\section*{Minimum of the Treanor vibrational distribution}

\subsection*{Statement}

A gas of diatomic molecules has vibrational levels $v=0,1,\dots,M$. All energies are divided by the Boltzmann constant and so are given in kelvin. Counted from the level $v=0$, they are
\begin{equation}
E_v = vE - v(v-1)d, \qquad E>0,\quad d>0. \label{eq:levels}
\end{equation}
Thus $E$ is the energy of the first level, and the spacing between neighbours is $E_{v+1}-E_v=E-2vd$. Let $T_g$ be the gas temperature, $x_v$ the fraction of molecules in level $v$, and $P(v)=x_v/x_0$. The vibrational temperature $T_v$ is that of the first level, defined by
\begin{equation}
P(1)=\exp\left(-\frac{E}{T_v}\right). \label{eq:tv}
\end{equation}

If vibrational exchange alone fixes the populations, they follow the Treanor distribution
\begin{equation}
P(v)=\exp\left[-\frac{vE}{T_v}+\frac{v(v-1)d}{T_g}\right]. \label{eq:treanor}
\end{equation}
With $v$ treated as a continuous variable, this function has a single minimum, at
\begin{equation}
v_* = \frac12+\frac{E\,T_g}{2d\,T_v}, \qquad P(v_*)=\exp\left(-\frac{d\,v_*^2}{T_g}\right). \label{eq:min}
\end{equation}
On the ladder of integer levels, the population falls from $v=0$ to the integer nearest $v_*$ and rises above it, provided that
\begin{equation}
v_*<M-\frac12. \label{eq:cond}
\end{equation}
If $v_*$ lies midway between two integers, these two levels share the lowest population.

\subsection*{Premises}

\begin{enumerate}
\item The level energies are those of \eqref{eq:levels}, and they increase up to the highest level, so $E>2(M-1)d$.
\item The populations are positive and stationary under exchange of single quanta,
\begin{equation}
\mathrm{AB}(v)+\mathrm{AB}(w)\rightleftharpoons \mathrm{AB}(v+1)+\mathrm{AB}(w-1), \qquad 1\le w\le v\le M-1. \label{eq:vv}
\end{equation}
This range of $v$ and $w$ lists each reaction once. All these reactions have positive rate coefficients. Other processes are left out of the level balance.
\item Translation and rotation are in equilibrium at $T_g$, and the rotational and electronic partition functions are the same for all $v$. The equilibrium populations at $T_g$ are then proportional to $\exp(-E_v/T_g)$, and detailed balance makes the forward and backward rates of each reaction equal at these populations.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: the exchange rates.}
Let $n$ be the density of molecules. Let $k$ and $k'$ be the forward and backward rate coefficients of a reaction in \eqref{eq:vv}, defined so that $n^2k\,x_vx_w$ is the number of forward events per volume and time. Detailed balance gives
\begin{equation}
k\,e^{-(E_v+E_w)/T_g}=k'\,e^{-(E_{v+1}+E_{w-1})/T_g}\equiv K_{vw}>0. \label{eq:db}
\end{equation}
Define $f_v=x_v\exp(E_v/T_g)$. The net rate per molecule is then
\begin{equation}
R_{vw}=n\left(k\,x_vx_w-k'\,x_{v+1}x_{w-1}\right)
=nK_{vw}\left(f_vf_w-f_{v+1}f_{w-1}\right). \label{eq:rate}
\end{equation}

\paragraph{Step 2: each reaction balances separately.}
One net event removes a molecule from each of $v$ and $w$ and adds one to each of $v+1$ and $w-1$. Multiplying the rate of change of each $x_j$ by $\ln f_j$ and summing over levels therefore gives
\begin{equation}
\sum_{j=0}^{M}\ln f_j\,\frac{dx_j}{dt}
=-\sum_{v,w}R_{vw}\,\ln\frac{f_vf_w}{f_{v+1}f_{w-1}}. \label{eq:h}
\end{equation}
The left side is zero in the stationary state. By \eqref{eq:rate}, each term of the sum on the right has the form $nK_{vw}(a-b)\ln(a/b)$ with $a,b>0$. The factors $a-b$ and $\ln(a/b)$ have the same sign, so no term is negative, and a term vanishes if and only if $a=b$. A sum of such terms can be zero only if every term is zero. Hence
\begin{equation}
f_vf_w=f_{v+1}f_{w-1} \label{eq:balance}
\end{equation}
for every reaction.

\paragraph{Step 3: the distribution.}
Setting $w=1$ in \eqref{eq:balance} gives $f_{v+1}/f_v=f_1/f_0$ for $1\le v\le M-1$. For $v=0$ this relation is an identity. The ratio of neighbours is thus a constant $q$, and $f_v=f_0q^v$. Conversely, this form satisfies \eqref{eq:balance} for all $v$ and $w$, since $v+w=(v+1)+(w-1)$, so it is stationary. Because $E_0=0$,
\begin{equation}
P(v)=q^v\exp\left(-\frac{E_v}{T_g}\right). \label{eq:q}
\end{equation}
The constant $q$ follows from the definition \eqref{eq:tv}. With $E_1=E$,
\begin{equation}
q\,e^{-E/T_g}=e^{-E/T_v}
\quad\Longrightarrow\quad
\ln q=\frac{E}{T_g}-\frac{E}{T_v}. \label{eq:lnq}
\end{equation}
Inserting \eqref{eq:levels} and \eqref{eq:lnq} into \eqref{eq:q} gives
\begin{equation}
\ln P(v)=v\left(\frac{E}{T_g}-\frac{E}{T_v}\right)-\frac{vE}{T_g}+\frac{v(v-1)d}{T_g}
=-\frac{vE}{T_v}+\frac{v(v-1)d}{T_g}. \label{eq:lnp}
\end{equation}
The terms in $E/T_g$ cancel, which proves \eqref{eq:treanor}.

\paragraph{Step 4: the continuous minimum.}
The first two derivatives of \eqref{eq:lnp} are
\begin{equation}
\frac{d\ln P}{dv}=-\frac{E}{T_v}+\frac{(2v-1)d}{T_g},
\qquad
\frac{d^2\ln P}{dv^2}=\frac{2d}{T_g}>0. \label{eq:deriv}
\end{equation}
The first derivative vanishes at the single point $2v-1=E\,T_g/(d\,T_v)$, which is $v_*$ of \eqref{eq:min}. The positive second derivative makes it a minimum. Since $2v_*=1+E\,T_g/(d\,T_v)$, completing the square gives
\begin{equation}
\ln P(v)=\frac{d}{T_g}\left(v^2-2v_*v\right)=\frac{d}{T_g}\left[(v-v_*)^2-v_*^2\right]. \label{eq:square}
\end{equation}
At $v=v_*$ this is the depth stated in \eqref{eq:min}.

\paragraph{Step 5: the integer levels.}
From \eqref{eq:square}, the ratio of neighbouring populations is
\begin{equation}
\frac{P(v+1)}{P(v)}=\exp\left[\frac{2d}{T_g}\left(v+\frac12-v_*\right)\right]. \label{eq:ratio}
\end{equation}
The population falls from $v$ to $v+1$ if $v+\frac12<v_*$, rises if $v+\frac12>v_*$, and is unchanged if the two are equal. The first step, from $v=0$, is a fall because $v_*>\frac12$. The last step, from $v=M-1$, is a rise precisely when \eqref{eq:cond} holds. By \eqref{eq:square}, $P$ increases with the distance $|v-v_*|$, so the lowest population belongs to the integer nearest $v_*$. This completes the proof.

\subsection*{Consequence: a rise needs $T_v>T_g$}

If $T_v\le T_g$, then $E/T_v\ge E/T_g$, and \eqref{eq:lnp} gives
\begin{equation}
\ln\frac{P(v+1)}{P(v)}=-\frac{E}{T_v}+\frac{2vd}{T_g}\le-\frac{E-2vd}{T_g}<0,
\qquad 0\le v\le M-1. \label{eq:mono}
\end{equation}
The last inequality is the first premise. The population then falls along the whole ladder, so a minimum below the highest level requires $T_v>T_g$.

\subsection*{Numerical illustration}

Consider a model of NO at a gas temperature of 400 K and a vibrational temperature of 2500 K. The first-level energy $E=$ 2700 K, the anharmonicity $d=$ 20 K and the highest level $M=$ 20 are assumed parameters, so the results are those of the model.

The second term of $v_*$ is $E\,T_g/(2d\,T_v)=$ 10.8, and therefore
\begin{equation}
v_*=\frac12+\frac{E\,T_g}{2d\,T_v}=\text{11.3}. \label{eq:number}
\end{equation}
This is below $M-\frac12=$ 19.5, so condition \eqref{eq:cond} is met. The nearest integer, and thus the least populated level, is $v=$ 11. Equation \eqref{eq:treanor} gives the following populations per thousand molecules in the level $v=0$:

\begin{center}
\begin{tabular}{cc}
$v$ & molecules per thousand in $v=0$ \\
\hline
1 & 340 \\
10 & 1.84 \\
11 & 1.70 \\
12 & 1.73 \\
20 & 74.3
\end{tabular}
\end{center}

Both neighbours of the level $v=$ 11 hold more molecules than it does, and the population at the top of the ladder exceeds that at the minimum.

The relative population $P(v)$ of \eqref{eq:treanor} is plotted against $v$, treated as continuous, for three vibrational temperatures, with $T_g=$ 400 K, $E=$ 2700 K and $d=$ 20 K held fixed. As $T_v$ is lowered, the minimum becomes deeper and moves to higher $v$. On the lowest curve the population falls all the way to the highest level, although $T_v$ is still above $T_g$.

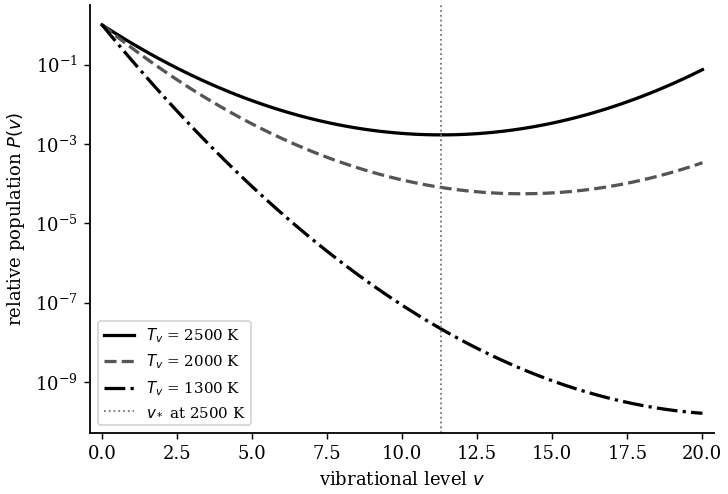

